# Null-result decay when the counter can miss the photon

An atom starts in $a|g\rangle+b|e\rangle$, with $A=|a|^2$, $B=|b|^2$ and $A+B=1$, and its excited state decays at the rate $\gamma=1/\tau$. If an ideal counter has not clicked up to time $t$, the excited population and the probability of that silent record are

$$p_{\rm id}(t)=\frac{Be^{-\gamma t}}{A+Be^{-\gamma t}},\qquad P_{\rm id}(t)=A+Be^{-\gamma t},\tag{1}$$

and the probability that the counter ever clicks is $B$. The comments below follow one assumption behind (1): that every emitted photon is counted.

**1. At "decays": the premises that stay.** The atom is modelled by two levels, with $|e\rangle$ decaying to $|g\rangle$ and to no other state. There is no drive and no additional dephasing, and the field starts in its vacuum. States are written in the frame rotating at the transition frequency, matrices in the order $(g,e)$, and $\sigma=|g\rangle\langle e|$. The decay is taken to be Markovian: in each interval $\Delta t$ the atom meets a fresh, empty field mode, and the pair evolves as

$$|g,0\rangle\to|g,0\rangle,\qquad |e,0\rangle\to\sqrt{1-q}\,|e,0\rangle+\sqrt q\,|g,1\rangle,\qquad q=1-e^{-\gamma\Delta t}.\tag{2}$$

The counter has no dark counts and no delay. Nothing re-excites the atom, so a run contains at most one photon and a dead time after a click plays no part. Unless stated otherwise, $0<A<1$.

**2. At "an ideal counter": two outcomes become three.** Let an emitted photon enter a counted mode with probability $\eta$ and an unobserved mode with probability $\varepsilon=1-\eta$, whatever its time of emission. In (2) this means the replacement $|1\rangle\to\sqrt\eta\,|1_c\rangle+\sqrt\varepsilon\,|1_l\rangle$, where $c$ stands for counted and $l$ for lost. Projection on the three orthogonal field states $|0\rangle$, $|1_c\rangle$ and $|1_l\rangle$ gives three operators on the atom:

$$M_0=\begin{pmatrix}1&0\\0&\sqrt{1-q}\end{pmatrix},\qquad M_c=\sqrt{\eta q}\;\sigma,\qquad M_l=\sqrt{\varepsilon q}\;\sigma.\tag{3}$$

Because $\sigma^\dagger\sigma=|e\rangle\langle e|$ and $\eta+\varepsilon=1$, the three products $M^\dagger M$ add up to the identity, so the probabilities of the three outcomes add up to one. The ideal counter is the case $\varepsilon=0$.

**3. At "has not clicked": where the assumption enters.** A silent interval comprises two outcomes, no photon and a lost photon. They belong to orthogonal field states, so the trace over the field adds their contributions without cross terms:

$$\tilde\rho(t+\Delta t)=M_0\,\tilde\rho(t)\,M_0^\dagger+M_l\,\tilde\rho(t)\,M_l^\dagger.\tag{4}$$

The tilde marks an unnormalised density matrix. Its trace $P=\operatorname{Tr}\tilde\rho$ is the probability of silence up to $t$, and the state of the atom given that silence is $\rho=\tilde\rho/P$.

The assumption of an ideal counter is the deletion of the second term of (4). A single operator then acts in each interval, a ket stays a ket, and $n=t/\Delta t$ intervals give

$$M_0^{\,n}\big(a|g\rangle+b|e\rangle\big)=a|g\rangle+b\,e^{-\gamma t/2}|e\rangle.\tag{5}$$

The squared norm of this ket is $P_{\rm id}$, the share of $|e\rangle$ in that norm is $p_{\rm id}$, and $1-P_{\rm id}(\infty)=B$. This proves (1) and shows what it is conditioned on, namely that no photon has been *emitted*. The assumption identifies that event with the one the observer knows about, that no photon has been *registered*.

**4. At the denominator: the term that was left out.** Keep both terms of (4). To first order in $\Delta t$ one has $q=\gamma\Delta t$ and $M_0=1-\tfrac12\gamma\Delta t\,\sigma^\dagger\sigma$, so the limit $\Delta t\to0$ gives

$$\frac{d\tilde\rho}{dt}=-\frac\gamma2\big(\sigma^\dagger\sigma\tilde\rho+\tilde\rho\,\sigma^\dagger\sigma\big)+\varepsilon\gamma\,\sigma\tilde\rho\,\sigma^\dagger.\tag{6}$$

In components, $\tilde\rho_{ee}$ decays at the rate $\gamma$, the coherence $\tilde\rho_{ge}$ decays at the rate $\gamma/2$, and $\tilde\rho_{gg}$ grows at the rate $\varepsilon\gamma\tilde\rho_{ee}$. With the abbreviation $x=e^{-\gamma t}$, integration from the initial superposition yields

$$\tilde\rho=\begin{pmatrix}A+\varepsilon B(1-x)&ab^*\sqrt x\\a^*b\sqrt x&Bx\end{pmatrix},\tag{7}$$

and therefore

$$P=A+Bx+\varepsilon B(1-x)=1-\eta B(1-x),\qquad p_e=\frac{Bx}{P}.\tag{8}$$

The equations for the populations do not contain the coherence, so (8) is the same as for a mixture with weights $A$ and $B$, and it can be read as Bayes' rule. Silence has three explanations: the atom started in the ground state, with weight $A$; it is still excited, with weight $Bx$; or it has emitted and the photon was lost, with weight $\varepsilon B(1-x)$. The third is missing from (1).

At $\varepsilon=1$, (8) gives $P=1$ and $p_e=Be^{-\gamma t}$, the decay of an unwatched atom. For any $\varepsilon$, a click leaves the atom in $|g\rangle$, so the excited population averaged over all records is $Pp_e=Be^{-\gamma t}$. The efficiency changes how the runs are sorted into silent and clicking ones and leaves this average as it is.

**5. At the population: the first correction.** Introduce the odds that a photon has been emitted by time $t$,

$$u=\frac{1-P_{\rm id}}{P_{\rm id}}=\frac{B(1-x)}{A+Bx}.$$

Then $P=P_{\rm id}(1+\varepsilon u)$. The numerator of $p_e$ does not contain $\varepsilon$, so

$$p_e=\frac{p_{\rm id}}{1+\varepsilon u}=p_{\rm id}\,(1-\varepsilon u)+p_{\rm id}\,\frac{(\varepsilon u)^2}{1+\varepsilon u}.\tag{9}$$

The last term is the whole remainder. The correction of first order in the loss is

$$\boxed{\;\delta p=-\varepsilon u\,p_{\rm id}=-\varepsilon\,\frac{B^2e^{-\gamma t}\,(1-e^{-\gamma t})}{(A+Be^{-\gamma t})^2}\;}\tag{10}$$

It is negative because lost photons add ground-state atoms to the silent runs. To all orders, the fraction by which the population falls short of $p_{\rm id}$ is

$$w=1-\frac{p_e}{p_{\rm id}}=\frac{\varepsilon u}{1+\varepsilon u}=\frac{\varepsilon B(1-x)}{P}.\tag{11}$$

By its last form, $w$ is also the probability that a silent run hides an emission. Comparison of (10) with (11) shows that the first-order term overstates the full shift by the factor $1+\varepsilon u$.

**6. At "first order": what has to be small.** The expansion parameter in (9) is $\varepsilon u$. As $P_{\rm id}$ falls from 1 to $A$, the odds $u$ rise monotonically from 0 to $B/A$. The geometric series in $\varepsilon u$ therefore converges at all times if $\varepsilon B<A$, and (10) gives the shift with a small relative error at all times if $\varepsilon B\ll A$. The loss has to be compared with the ratio of the initial populations.

The fraction $w$ rises with $u$ towards $w_\infty=\varepsilon B/(A+\varepsilon B)$. Requiring $w_\infty\le\kappa$ for a chosen tolerance $\kappa<1$ gives the condition under which the population stays within that fraction of (1) throughout the decay:

$$\varepsilon\le\frac{\kappa}{1-\kappa}\,\frac AB.\tag{12}$$

**7. At "time $t$": when the shift is largest.** The absolute shift $D=p_{\rm id}-p_e$ vanishes at $t=0$, when nothing has been lost, and as $t\to\infty$, when both populations vanish. To locate its maximum put $y=x/(1-x)=1/(e^{\gamma t}-1)$ and $A'=A+\varepsilon B$. Since $P=(1-x)(A'+y)$,

$$p_{\rm id}=\frac{By}{A+y},\qquad p_e=\frac{By}{A'+y},\qquad D=\frac{\varepsilon B^2y}{(A+y)(A'+y)}.$$

In this variable the loss amounts to replacing $A$ by $A'$, the probability that the counter stays silent for ever. The denominator of $D$, divided by $y$, is $A+A'+y+AA'/y$. It is least at $y=\sqrt{AA'}$, where it equals $(\sqrt A+\sqrt{A'})^2$. Hence

$$D_{\max}=\frac{\varepsilon B^2}{(\sqrt A+\sqrt{A'})^2},\qquad t_D=\tau\ln\!\Big(1+\frac1{\sqrt{AA'}}\Big).\tag{13}$$

To leading order in $\varepsilon$ the peak is $\tfrac14\,\varepsilon B^2/A$ and lies at $\tau\ln(1+1/A)$.

**8. At the ket: purity is lost at the same order.** Let $|\psi\rangle$ be the ket (5) after normalisation. Dividing (7) by $P$ gives

$$\rho=(1-w)\,|\psi\rangle\langle\psi|+w\,|g\rangle\langle g|.$$

The coherence is thus reduced by the same factor $1-w$ as the excited population. For a two-level density matrix $1-\operatorname{Tr}\rho^2=2\det\rho$, and (7) has the determinant $\varepsilon B^2x(1-x)$, so

$$1-\operatorname{Tr}\rho^2=\frac{2\varepsilon B^2x(1-x)}{P^2}=\frac{2\varepsilon B^2y}{(A'+y)^2}.\tag{14}$$

For $\varepsilon>0$ this is positive at every finite $t>0$, so no adjustment of the two amplitudes in (5) can represent the conditioned state. To first order the impurity (14) equals $2|\delta p|$. Its maximum lies at $y=A'$, that is at $t=\tau\ln(1+1/A')$, and has the value $\tfrac12\,\varepsilon B^2/A'$.

**9. At "ever clicks": what the record can reveal.** By (8), the probability density of a click at time $t$ and its integral are

$$-\frac{dP}{dt}=\eta B\gamma e^{-\gamma t},\qquad \int_0^\infty\eta B\gamma e^{-\gamma t}\,dt=\eta B.\tag{15}$$

The total click probability changes by $-\varepsilon B$, with no terms of higher order. The density depends on $\eta$ and $B$ through their product, so click times from an unknown initial state cannot separate a lossy counter from a smaller initial excitation.

An observer who treats the counter as ideal and takes the click fraction $\eta B$ for the initial population reproduces $P(t)$ correctly. Formula (1) then leads that observer to the population $\eta Bx/(1-\eta B+\eta Bx)=\eta\,p_e$, which is too low by the fraction $\varepsilon$ at every time. A calibration run that starts in $|e\rangle$ removes the ambiguity, since its click probability is $\eta$.

**10. At $a=0$: two limits that do not commute.** For an atom prepared in $|e\rangle$, (1) gives $p_{\rm id}=1$ at all times, because silence then has a single explanation. With any loss $\varepsilon>0$, (8) gives instead $p_e=x/(\varepsilon+\eta x)$, which tends to zero and passes through $1/2$ at

$$t_{1/2}=\tau\ln\!\Big(1+\frac1\varepsilon\Big).\tag{16}$$

Taking $\varepsilon\to0$ first and $t\to\infty$ afterwards gives 1, and the opposite order gives 0. For $0<A<\varepsilon B$ the same competition limits the expansion (9) in time. Solving $\varepsilon u=1$ gives

$$t_c=\tau\ln\frac{(1+\varepsilon)B}{\varepsilon B-A}.\tag{17}$$

After $t_c$ a hidden emission is more probable than no emission, the first-order population $p_{\rm id}(1-\varepsilon u)$ is negative, and the closed form (8) is needed.

**11. At the sodium atom: the size of the correction.** Take $|g\rangle$ to be a 3s state and $|e\rangle$ a 3p state of Na, treated as the closed two-level system of comment 1, with a given lifetime of 16 ns. The lost fraction is an assumed parameter of a model counter, $\varepsilon=$ 0.1, so the corrections below are those of this model. For the equal superposition $A=B=1/2$ the odds reduce to $u=\tanh(t/2\tau)$, and (1) and (8) to (11) give:

| $t$ (ns) | $P_{\rm id}$ | $P$ | $p_{\rm id}$ | $p_{\rm id}+\delta p$ | $p_e$ | $w$ (%) |
|---|---|---|---|---|---|---|
| 8 | 0.803 | 0.823 | 0.3775 | 0.3683 | 0.3685 | 2.4 |
| 16 | 0.684 | 0.716 | 0.2689 | 0.2565 | 0.2571 | 4.4 |
| 32 | 0.568 | 0.611 | 0.1192 | 0.1101 | 0.1108 | 7.1 |
| 64 | 0.509 | 0.558 | 0.0180 | 0.0163 | 0.0164 | 8.8 |

The population is lowered by at most 0.0119, at 17.1 ns; the leading-order estimate is 0.0125 at 17.6 ns. The relative reduction keeps growing after that peak and tends to 9.09 %. The impurity peaks at 0.0227, at 16.6 ns, and the total click probability is 0.45 in place of $1/2$. For a tolerance $\kappa=$ 0.01, condition (12) allows a lost fraction of at most 1.01 %.

With the same counter and the nearly inverted preparation $B=$ 0.99, the ratio $\varepsilon B/A$ is 9.9, and the expansion ceases to converge at $t_c=$ 40.1 ns. The largest shift from (13) is 0.530, at 55.1 ns, whereas the first-order peak, 2.45, exceeds one and cannot be a difference of probabilities. The same tolerance now allows a lost fraction of at most 0.0102 %. For the fully excited atom, which an ideal silent counter would leave at $p_{\rm id}=1$, the conditioned population has fallen to $1/2$ after 38.4 ns of silence.

How long can the first-order correction be trusted for the nearly inverted atom? The plot shows $p_{\rm id}$, $p_e$ and $p_{\rm id}+\delta p$ against the duration of the silence, for $B=$ 0.99, $\varepsilon=$ 0.1 and $\tau=$ 16 ns. The first-order curve follows $p_e$ only at early times and turns negative at $t_c=$ 40.1 ns, where the full population is exactly half the ideal one; $p_e$ itself stays positive but falls well before $p_{\rm id}$ does.

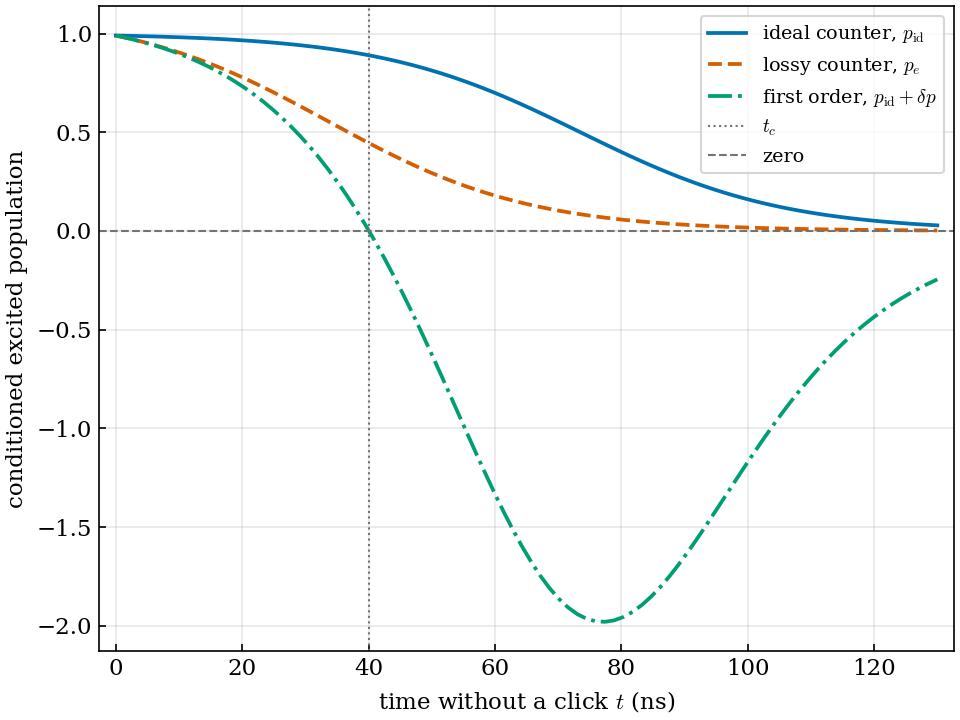

